Appendix: The three-particle coalescence and the Fock logarithm

Two electrons in a singlet S state move about a fixed point nucleus of charge Z. In atomic units H = −Δ/2 − Z/r₁ − Z/r₂ + 1/r₁₂, with Δ the six-dimensional Laplacian. The unit vectors u₁, u₂ point from the nucleus to the electrons, and u₁₂ from electron 2 to electron 1. Write x = u₁·u₂ and r₁·r₂ = r₁r₂x.

For Ψ = exp(−Zr₁ − Zr₂ + r₁₂/2) the cusps cancel the Coulomb poles in the local energy E_L = HΨ/Ψ, leaving

E_L = E₀ + ZW/2, E₀ = −Z² − 1/4,
W = u₁₂·(u₁ − u₂) = (r₁ + r₂)(1 − x)/r₁₂.

Put r₁ = R cos(α/2), r₂ = R sin(α/2). W is bounded and independent of R, so E_L depends on the direction of approach to R = 0. Directional averages are

⟨F⟩ = (1/π) ∫₀^π dα sin²α ∫₋₁¹ dx F.

Multiplying Ψ by exp(f), with ∇f vanishing as R → 0, makes E_L tend to a constant E if

Δf = S, S = ZW + 2(E₀ − E). (1)

A wrong attempt

Take f = R²g(α, x). A hyperspherical harmonic Y_K of degree K obeys

Δ(R²Y_K) = [12 − K(K + 4)]Y_K,

so K = 2 is resonant. Its rotationally invariant harmonics are cos α and Y = x sin α = 2r₁·r₂/R². Exchange symmetry excludes cos α from S.

Since Y averages to zero, S contains no Y either. (2)

With S_K the degree-K component of S, then

g = Σ_{K≠2} S_K/[12 − K(K + 4)], (3)

and the wrong answer follows: E_L → E in every direction, without a logarithm.

The symptom

A constant limit requires ⟨YE_L⟩ → 0. But the angular Laplacian is self-adjoint, so ⟨YΔ(R²g)⟩ = 0 for any g, and ⟨YE_L⟩ → Z⟨WY⟩/2. For Z = 6, quadrature gives −0.727 hartree, however g is optimised. No power series in r₁, r₂, r₁₂ removes this: the cusps fix its linear terms, its quadratic terms have the form R²g, and higher terms drop out as R → 0.

The faulty line

Line (2) tests ⟨Y⟩, whereas solvability requires ⟨SY⟩ = Z⟨WY⟩ to vanish.

The mended derivation

Let t = min(r₁, r₂)/max(r₁, r₂). The Legendre expansion of 1/r₁₂ gives

∫₋₁¹ xW dx = −(2/15)(5 − 3t² + 2t³).

With sin α = 2t/(1 + t²) and equal contributions from both halves of the α range,

⟨WY⟩ = −[64/(15π)] ∫₀¹ t³(5 − 3t² + 2t³)/(1 + t²)⁴ dt = −2(π − 2)/(3π).

Since ⟨Y²⟩ = 1/4, S contains the resonant component 8cY, where

c = −Z(π − 2)/(3π).

Because r₁·r₂ is harmonic and homogeneous of degree two, Δ[(r₁·r₂) ln R²] = 8Y. Equation (1) is therefore solved by

f = −[Z(π − 2)/(3π)] (r₁·r₂) ln(r₁² + r₂²) + R²g,

with g from (3). The first term is the Fock logarithm. A multiple of r₁·r₂ may be added, which absorbs the length unit inside the logarithm.

Size of the error

Model the carbon 1s pair by Z = 6, omitting the outer electrons. Then c = −0.727, where the attempt had zero. The attempt actually yields

E_L → E + 4cY.

At r₁ = r₂ this lies 2.91 hartree below E for electrons on the same side of the nucleus (Y = 1) and equally far above for opposite sides (Y = −1), a spread of 158 eV. The standard deviation over directions as R → 0 is 2|c| = 1.45 hartree, against 1.54 hartree, by quadrature, for f = 0. The attempt thus leaves 89% of the directional variance; with the logarithm that variance tends to zero.

The local energy as R → 0, measured from its average over all directions, is plotted against x at r₁ = r₂ for Z = 6. With the cusps alone it follows Z(W − ⟨W⟩)/2; the attempt only straightens this curve into the line 4cx, which falls from 2.91 hartree at x = −1 to −2.91 hartree at x = 1. With the Fock logarithm the limit is the same in every direction.

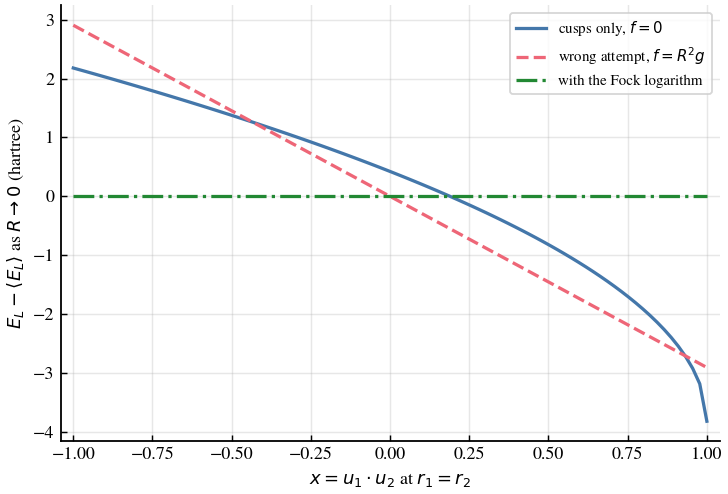

